\section*{Vector operators: double commutator, selection rule and projection theorem}

\paragraph{Conventions.}
Angular momenta are measured in units of $\hbar$, so that the Hermitian components of $\mathbf J$ obey $[J_a,J_b]=i\epsilon_{abc}J_c$. The indexes $a,b,c,d,e$ run over $x,y,z$, a repeated index is summed, and $\epsilon_{xyz}=1$. A vector operator $\mathbf V$ is a triple of operators with
\begin{equation}\label{vec}
[J_a,V_b]=i\epsilon_{abc}V_c .
\end{equation}
Its components need not be Hermitian and need not commute with each other. Products keep their written order: $\mathbf J\cdot\mathbf V=J_aV_a$, $(\mathbf J\times\mathbf V)_a=\epsilon_{abc}J_bV_c$ and $J^2=J_aJ_a$.

The spectrum of $\mathbf J$ is taken as known. There is an orthonormal basis $|\alpha jm\rangle$ in which $J^2$ has the eigenvalue $j(j+1)$ and $J_z$ the eigenvalue $m$, where $2j$ is a non-negative integer and $m=-j,\dots,j$. The label $\alpha$ collects all other quantum numbers. With $J_\pm=J_x\pm iJ_y$,
\begin{equation}\label{ladder}
J_+|\alpha jm\rangle=\lambda_{jm}|\alpha j,m+1\rangle,\qquad
\lambda_{jm}=\sqrt{j(j+1)-m(m+1)},
\end{equation}
and $J_-$ is the adjoint of $J_+$. The matrix of $J_a$ is thus diagonal in $\alpha$ and $j$, and its elements $\langle jm'|J_a|jm\rangle$ do not depend on $\alpha$. All operator products below are assumed to be defined on the basis states.

\subsection*{Problem 1. The scalar $\mathbf J\cdot\mathbf V$}

(a) Show that $A=\mathbf J\cdot\mathbf V$ equals $\mathbf V\cdot\mathbf J$ and commutes with every $J_a$.
(b) Find the form of the matrix of $A$.
(c) Find the changes of $m$ that the components of $\mathbf V$ can produce.

\paragraph{Solution.}
(a) Setting $b=a$ in \eqref{vec} and summing gives $[J_a,V_a]=0$, so the order of the factors in $A$ does not matter. The product rule for commutators gives
\begin{equation}
[J_a,A]=[J_a,J_b]V_b+J_b[J_a,V_b]
=i\epsilon_{abc}\,(J_cV_b+J_bV_c)=0,
\end{equation}
because the bracket is symmetric in $b,c$ and $\epsilon_{abc}$ is antisymmetric.

(b) Since $A$ commutes with $J^2$ and $J_z$, its elements between different $j$ or different $m$ vanish. For $-j\le m<j$, take the element of $J_+A=AJ_+$ between $\langle\alpha'j,m+1|$ and $|\alpha jm\rangle$. By \eqref{ladder},
\begin{equation}
\lambda_{jm}\langle\alpha'jm|A|\alpha jm\rangle
=\lambda_{jm}\langle\alpha'j,m+1|A|\alpha j,m+1\rangle .
\end{equation}
In this range $\lambda_{jm}\neq0$, so the element is the same for all $m$. Calling it $A_j(\alpha',\alpha)$, we have
\begin{equation}\label{scalar}
\langle\alpha'j'm'|A|\alpha jm\rangle=\delta_{j'j}\,\delta_{m'm}\,A_j(\alpha',\alpha).
\end{equation}

(c) With $V_\pm=V_x\pm iV_y$, equation \eqref{vec} gives $[J_z,V_z]=0$ and $[J_z,V_\pm]=\pm V_\pm$. Between basis states the commutator with $J_z$ becomes the factor $m'-m$. An element of $V_z$ therefore vanishes unless $m'=m$, and an element of $V_\pm$ vanishes unless $m'=m\pm1$.

\subsection*{Problem 2. The single commutator}

(a) Evaluate $\mathbf J\times\mathbf V+\mathbf V\times\mathbf J$.
(b) Express $[J^2,\mathbf V]$ through $\mathbf V$ and one cross product.
(c) Reduce $\mathbf J\times(\mathbf J\times\mathbf V)$, keeping the order of the operators.

\paragraph{Solution.}
(a) Exchange the summation indexes in the second product and use $\epsilon_{abc}\epsilon_{bcd}=2\delta_{ad}$:
\begin{equation}\label{sum}
(\mathbf J\times\mathbf V+\mathbf V\times\mathbf J)_a
=\epsilon_{abc}[J_b,V_c]
=i\epsilon_{abc}\epsilon_{bcd}V_d=2iV_a .
\end{equation}

(b) The product rule and \eqref{vec} give
\begin{equation}
[J^2,V_b]=i\epsilon_{abc}\,(J_aV_c+V_cJ_a)
=i\,(\mathbf V\times\mathbf J-\mathbf J\times\mathbf V)_b .
\end{equation}
Either cross product can be eliminated with \eqref{sum}, which leaves two equivalent forms:
\begin{equation}\label{single}
[J^2,\mathbf V]=-2\mathbf V-2i\,\mathbf J\times\mathbf V
=2\mathbf V+2i\,\mathbf V\times\mathbf J .
\end{equation}

(c) The contraction $\epsilon_{abc}\epsilon_{cde}=\delta_{ad}\delta_{be}-\delta_{ae}\delta_{bd}$ gives
\begin{equation}
[\mathbf J\times(\mathbf J\times\mathbf V)]_a=J_bJ_aV_b-J^2V_a .
\end{equation}
In the first term write $J_bJ_a=J_aJ_b+i\epsilon_{bac}J_c$. Since $\epsilon_{bac}J_cV_b=\epsilon_{acb}J_cV_b=(\mathbf J\times\mathbf V)_a$, the result is
\begin{equation}\label{triple}
\mathbf J\times(\mathbf J\times\mathbf V)=\mathbf J\,A-J^2\mathbf V+i\,\mathbf J\times\mathbf V .
\end{equation}

\subsection*{Problem 3. Dirac's identity}

Calculate $[J^2,[J^2,\mathbf V]]$ in a form that contains no cross product.

\paragraph{Solution.}
By the first form of \eqref{single}, we need the commutator of $J^2$ with $\mathbf J\times\mathbf V$. As $J^2$ commutes with $\mathbf J$, the commutator acts on the second factor:
\begin{equation}
[J^2,\mathbf J\times\mathbf V]=\mathbf J\times[J^2,\mathbf V]
=-2\,\mathbf J\times\mathbf V-2i\,\mathbf J\times(\mathbf J\times\mathbf V).
\end{equation}
Insert \eqref{triple}. Its last term contributes $+2\,\mathbf J\times\mathbf V$ and cancels the first term here, so that
\begin{equation}
[J^2,\mathbf J\times\mathbf V]=2i\,(J^2\mathbf V-\mathbf J\,A).
\end{equation}
Commuting $J^2$ with the first form of \eqref{single} now gives
\begin{equation}
[J^2,[J^2,\mathbf V]]=-2\,(J^2\mathbf V-\mathbf VJ^2)+4\,(J^2\mathbf V-\mathbf J\,A).
\end{equation}
Collecting terms yields Dirac's double-commutator identity,
\begin{equation}\label{dirac}
\boxed{[J^2,[J^2,\mathbf V]]=2\,(J^2\mathbf V+\mathbf VJ^2)-4\,\mathbf J\,(\mathbf J\cdot\mathbf V).}
\end{equation}
The derivation used the commutation relations of $\mathbf J$ and \eqref{vec}, so the identity holds for every vector operator, whatever the Hamiltonian of the system.

\subsection*{Problem 4. The selection rule for $j$}

Take the matrix element of \eqref{dirac} between basis states and factorise the coefficient of the element of $\mathbf V$. Which values $j'\neq j$ can be reached from $j$?

\paragraph{Solution.}
Put $X=j(j+1)$ and $X'=j'(j'+1)$. A factor $J^2$ to the left of $\mathbf V$ becomes $X'$, and one to the right becomes $X$. Each commutator with $J^2$ thus supplies a factor $X'-X$, and
\begin{equation}
\bigl[(X'-X)^2-2(X'+X)\bigr]\langle\alpha'j'm'|\mathbf V|\alpha jm\rangle
=-4\,\langle\alpha'j'm'|\mathbf J\,A|\alpha jm\rangle .
\end{equation}
With $\Delta=j'-j$ and $\sigma=j'+j+1$ we have $X'-X=\Delta\sigma$ and $2(X'+X)=\sigma^2+\Delta^2-1$. The coefficient on the left is therefore
\begin{equation}
\Delta^2\sigma^2-\sigma^2-\Delta^2+1=(\Delta^2-1)(\sigma^2-1).
\end{equation}
On the right, insert a complete set of states between $\mathbf J$ and $A$ and use \eqref{scalar}. This gives
\begin{equation}\label{master}
(\Delta^2-1)(\sigma^2-1)\langle\alpha'j'm'|\mathbf V|\alpha jm\rangle
=-4\,\delta_{j'j}\,A_j(\alpha',\alpha)\,\langle jm'|\mathbf J|jm\rangle .
\end{equation}
For $j'\neq j$ the right side is zero. The two non-negative numbers $j$ and $j'$ are then not both zero, so $\sigma>1$ and the factor $\sigma^2-1$ is positive. The element of $\mathbf V$ must vanish unless $\Delta^2=1$. The values $j'\neq j$ that can be reached are $j'=j+1$ and, for $j\ge1$, $j'=j-1$.

\subsection*{Problem 5. Equal $j$ and the projection theorem}

(a) Find the elements of $\mathbf V$ for $j'=j>0$, and the sum of their squared moduli over $m'$ and the three components.
(b) Treat $j'=j=0$ and state the complete selection rule.
(c) Let $\mathbf J=\mathbf L+\mathbf s$ be the sum of an orbital angular momentum $l=1$ and a spin $1/2$ that commute with each other. Find the elements of $\mathbf s$ within each multiplet.

\paragraph{Solution.}
(a) For $j'=j$ we have $\Delta=0$ and $\sigma=2j+1$, so the coefficient in \eqref{master} is $-4j(j+1)$. For $j>0$ we may divide by it and obtain the projection theorem,
\begin{equation}\label{proj}
\boxed{\langle\alpha'jm'|\mathbf V|\alpha jm\rangle
=\frac{A_j(\alpha',\alpha)}{j(j+1)}\,\langle jm'|\mathbf J|jm\rangle .}
\end{equation}
For $\alpha'=\alpha$ the number $A_j$ is the expectation value $\langle\mathbf J\cdot\mathbf V\rangle$ in any state of the multiplet. Between two multiplets of equal $j$, all elements of the three components are fixed by this one number. Since the $J_a$ are Hermitian, the sum of $|\langle jm'|J_a|jm\rangle|^2$ over $m'$ and $a$ is the expectation value of $J^2$, which is $j(j+1)$. Hence
\begin{equation}\label{qsum}
\sum_{m',a}|\langle\alpha'jm'|V_a|\alpha jm\rangle|^2=\frac{|A_j(\alpha',\alpha)|^2}{j(j+1)} .
\end{equation}

(b) For $j'=j=0$ both sides of \eqref{master} vanish identically, so we return to \eqref{vec}. The squared norms of the three vectors $J_a|\alpha00\rangle$ add up to the expectation value of $J^2$, which is zero. Each $J_a$ therefore annihilates a state with $j=0$. From $V_z=-i[J_x,V_y]$ it follows that
\begin{equation}\label{zero}
\langle\alpha'00|V_z|\alpha00\rangle
=-i\,\langle\alpha'00|J_xV_y-V_yJ_x|\alpha00\rangle=0,
\end{equation}
and cyclic permutation gives the same for $V_x$ and $V_y$. Call a transition forbidden when all its elements vanish. Together with Problems 1 and 4, a transition is forbidden unless
\begin{equation}\label{rule}
\boxed{j'-j=0,\pm1,\qquad m'-m=0,\pm1,\qquad (j,j')\neq(0,0).}
\end{equation}
These conditions are necessary. By \eqref{qsum}, a transition with $j'=j>0$ is still forbidden if $A_j(\alpha',\alpha)=0$.

(c) The spin commutes with $\mathbf L$ and so satisfies \eqref{vec}. Squaring $\mathbf L=\mathbf J-\mathbf s$ gives $2\,\mathbf J\cdot\mathbf s=J^2+s^2-L^2$, with $s^2=3/4$ and $L^2=2$. Within a multiplet, \eqref{proj} allows $\mathbf s$ to be replaced by $g_j\mathbf J$, where
\begin{equation}
g_j=\frac{j(j+1)+\frac34-2}{2j(j+1)},\qquad g_{3/2}=\frac13,\qquad g_{1/2}=-\frac13 .
\end{equation}
For $j=m=3/2$ this gives $\langle s_z\rangle=1/2$, as required for the product of the orbital state with $L_z=1$ and the spin state with $s_z=1/2$.

\subsection*{Problem 6. Branches of a model HCl molecule}

The HCl molecule is represented by the following assumed model. Two point masses $m_{\mathrm H}$ and $m_{\mathrm{Cl}}$, with reduced mass $M=m_{\mathrm H}m_{\mathrm{Cl}}/(m_{\mathrm H}+m_{\mathrm{Cl}})$, are separated by $\mathbf r=(r_0+q)\,\mathbf n$, where $\mathbf n$ is a unit vector. Electrons and nuclear spins contribute no angular momentum, so $\mathbf J=-i\,\mathbf r\times\nabla$, which acts on the direction $\mathbf n$. The stretch $q$ is treated as a harmonic oscillator with momentum $p$ and force constant $k$, and the moment of inertia is held at $Mr_0^2$. The Hamiltonian and the electric dipole operator are
\begin{equation}\label{model}
H=\frac{p^2}{2M}+\frac{kq^2}{2}+\frac{\hbar^2J^2}{2Mr_0^2},\qquad
\boldsymbol\mu=(\mu_0+\mu_1q)\,\mathbf n ,
\end{equation}
with real constants $\mu_0$ and $\mu_1\neq0$. The eigenstates $|vjm\rangle$ are products of an oscillator state $|v\rangle$ and a spherical harmonic $Y_{jm}(\mathbf n)$, with $v,j=0,1,2,\dots$ Radiation is assumed to drive transitions in first order through the elements of $\boldsymbol\mu$.

In the band $v=0\to v'=1$, the lines with $j'=j-1$, $j$ and $j+1$ are called the P, Q and R branch, and each line is labelled by its initial $j$. Show that every line of the band belongs to the P or the R branch.

\paragraph{Solution.}
From $J_a=-i\epsilon_{acd}r_c\partial_d$ we find $[J_a,r_b]=i\epsilon_{abc}r_c$. Each $J_a$ commutes with $|\mathbf r|$ and with $q$. Hence $\mathbf n$ and $\boldsymbol\mu$ are vector operators, and \eqref{rule} applies with $\alpha=v$. It excludes all lines with $|j'-j|>1$, and also the line $0\to0$.

For the remaining Q lines we need the scalar of Problem 1:
\begin{equation}\label{perp}
\mathbf J\cdot\mathbf n=\mathbf n\cdot\mathbf J
=-i\,|\mathbf r|\,\epsilon_{abc}n_an_b\partial_c=0,
\end{equation}
because $n_an_b$ is symmetric in $a,b$. The factor $\mu_0+\mu_1q$ commutes with $\mathbf J$, so $\mathbf J\cdot\boldsymbol\mu=0$ as well. The projection theorem \eqref{proj} then makes every element with $j'=j>0$ vanish. The whole Q branch is forbidden, and the rule for the model is
\begin{equation}\label{pr}
j'=j+1\quad(\text{R branch},\ j\ge0),\qquad
j'=j-1\quad(\text{P branch},\ j\ge1).
\end{equation}

\subsection*{Problem 7. Strengths of the P and R lines}

Define the strength of a line as the sum of $|\langle1j'm'|\mu_a|0jm\rangle|^2$ over $m$, $m'$ and $a$. Find it for both branches from the operator algebra, and show that every line in \eqref{pr} occurs.

\paragraph{Solution.}
The element factorises into a vibrational and a rotational part. With $\omega=\sqrt{k/M}$, the oscillator states give $\langle1|0\rangle=0$ and $\langle1|q|0\rangle=\sqrt{\hbar/(2M\omega)}$, so that
\begin{equation}
\langle1j'm'|\mu_a|0jm\rangle=\mu_{10}\,\langle j'm'|n_a|jm\rangle,\qquad
\mu_{10}=\mu_1\sqrt{\frac{\hbar}{2M\omega}} .
\end{equation}
For a fixed initial state introduce the weights
\begin{equation}
w_\pm=\sum_{m',a}|\langle j\pm1,m'|n_a|jm\rangle|^2 ,
\end{equation}
with $w_-=0$ for $j=0$. By Problem 6, $\mathbf n$ reaches no other final level. Its components are Hermitian and $\mathbf n\cdot\mathbf n=1$, so completeness of the spherical harmonics gives
\begin{equation}\label{ruleone}
w_++w_-=1 .
\end{equation}
A second relation follows from the second form of \eqref{single}:
\begin{equation}
n_a[J^2,n_a]=2\,\mathbf n\cdot\mathbf n+2i\,\mathbf n\cdot(\mathbf n\times\mathbf J)=2 .
\end{equation}
The triple product vanishes because the components of $\mathbf n$ commute. Take the expectation value in $|jm\rangle$ and insert a complete set of states after the first $n_a$. Each weight is then multiplied by $X'-X$, which is $2(j+1)$ for $j'=j+1$ and $-2j$ for $j'=j-1$:
\begin{equation}\label{ruletwo}
2(j+1)\,w_+-2j\,w_-=2 .
\end{equation}
The solution of \eqref{ruleone} and \eqref{ruletwo} is
\begin{equation}
w_+=\frac{j+1}{2j+1},\qquad w_-=\frac{j}{2j+1} .
\end{equation}
The weights do not depend on $m$, so the sum over the initial sublevels multiplies them by $2j+1$. The line strengths are
\begin{equation}\label{strength}
S_{\mathrm R}(j)=(j+1)\,\mu_{10}^2,\qquad S_{\mathrm P}(j)=j\,\mu_{10}^2 .
\end{equation}
Since $\mu_{10}\neq0$, they are positive for every line in \eqref{pr}.

\subsection*{Problem 8. The infrared band of the model}

Take the masses $m_{\mathrm H}=1.008$ amu and $m_{\mathrm{Cl}}=34.97$ amu, an assumed bond length $r_0=0.13$ nm and an assumed force constant $k=500$ N/m.
(a) Find the wavenumbers of the lines, their spacing and the gap between the branches.
(b) Find the integrated absorption of the lines relative to R(0), for weak radiation and an isotropic gas of the model molecules in thermal equilibrium at $T=300$ K. Tabulate the results for $j\le4$.

\paragraph{Solution.}
(a) Let $c_0$ be the speed of light and $h=2\pi\hbar$. The eigenvalues of the Hamiltonian \eqref{model} are
\begin{equation}
E_{vj}=hc_0\Bigl[\tilde\nu_0\bigl(v+\tfrac12\bigr)+Bj(j+1)\Bigr],\qquad
\tilde\nu_0=\frac{\omega}{2\pi c_0},\qquad
B=\frac{\hbar}{4\pi c_0Mr_0^2} .
\end{equation}
A line lies at the wavenumber $(E_{1j'}-E_{0j})/(hc_0)=\tilde\nu_0+B(X'-X)$. With \eqref{pr} this gives
\begin{equation}\label{lines}
\tilde\nu_{\mathrm R}(j)=\tilde\nu_0+2B(j+1),\qquad
\tilde\nu_{\mathrm P}(j)=\tilde\nu_0-2Bj ,
\end{equation}
where a P line is an absorption line for $1\le j<\tilde\nu_0/(2B)$. Neighbouring lines of a branch are $2B$ apart. All Q lines would lie at $\tilde\nu_0$, and their absence leaves a gap of $4B$ between P(1) and R(0). The parameters of the model give $M=0.9798$ amu, $\tilde\nu_0=2943.1$ cm$^{-1}$ and $B=10.18$ cm$^{-1}$.

(b) Under the stated conditions, the golden rule makes the integrated absorption $I$ of a line proportional to the product of its wavenumber, its strength and the difference between the populations of one lower and one upper sublevel. Put $\beta=hc_0/(k_BT)$, with $k_B$ the Boltzmann constant. The population of a lower sublevel is proportional to $e^{-\beta Bj(j+1)}$, and that of an upper sublevel is smaller by the factor $e^{-\beta\tilde\nu}$. The degeneracy is already contained in \eqref{strength}. With $f(\tilde\nu)=\tilde\nu\,(1-e^{-\beta\tilde\nu})$ we obtain
\begin{equation}\label{intR}
\frac{I_{\mathrm R}(j)}{I_{\mathrm R}(0)}
=(j+1)\,e^{-\beta Bj(j+1)}\,\frac{f(\tilde\nu_{\mathrm R}(j))}{f(\tilde\nu_{\mathrm R}(0))},
\end{equation}
\begin{equation}\label{intP}
\frac{I_{\mathrm P}(j)}{I_{\mathrm R}(0)}
=j\,e^{-\beta Bj(j+1)}\,\frac{f(\tilde\nu_{\mathrm P}(j))}{f(\tilde\nu_{\mathrm R}(0))} .
\end{equation}
The dipole parameters cancel from these ratios. The function $f$ increases for positive $\tilde\nu$, and $j+1>j$, so the R line from a given level is stronger than the P line from the same level. At the given temperature $\beta B=0.0488$ and $\beta\tilde\nu_0=14.1$. Equations \eqref{lines}, \eqref{intR} and \eqref{intP} give the following values for the model.

\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ & $\tilde\nu_{\mathrm P}$ (cm$^{-1}$) & $I_{\mathrm P}(j)/I_{\mathrm R}(0)$ & $\tilde\nu_{\mathrm R}$ (cm$^{-1}$) & $I_{\mathrm R}(j)/I_{\mathrm R}(0)$\\
\hline
0 & no line & no line & 2963.4 & 1\\
1 & 2922.7 & 0.89 & 2983.8 & 1.83\\
2 & 2902.3 & 1.46 & 3004.2 & 2.27\\
3 & 2882.0 & 1.62 & 3024.5 & 2.27\\
4 & 2861.6 & 1.45 & 3044.9 & 1.93\\
\hline
\end{tabular}
\end{center}

The band of the model HCl molecule thus consists of a P branch below $\tilde\nu_0$ and an R branch above it, each with a line spacing of 20.4 cm$^{-1}$. The branches are separated by a gap of 40.7 cm$^{-1}$ with no line at its centre: Q(0) is forbidden by \eqref{zero}, and every other Q line by the projection theorem \eqref{proj} together with \eqref{perp}.

Which lines of the band absorb most strongly? The figure shows the ratios \eqref{intR} and \eqref{intP} against the initial $j$ at $T=300$ K, with points for the lines and curves for the same formulas at continuous $j$. Each branch first rises with the line strength and then falls with the Boltzmann factor, so that the R branch peaks at the almost equal lines R(2) and R(3), with 2.27 times the absorption of R(0), while the P branch lies lower at every $j$ and peaks at P(3), with a ratio of 1.62.

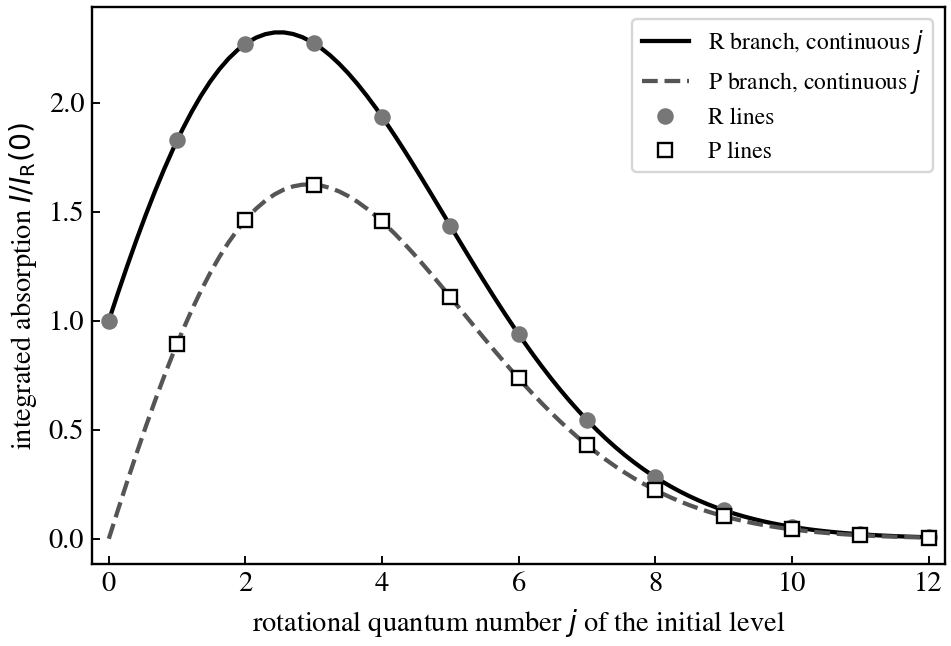

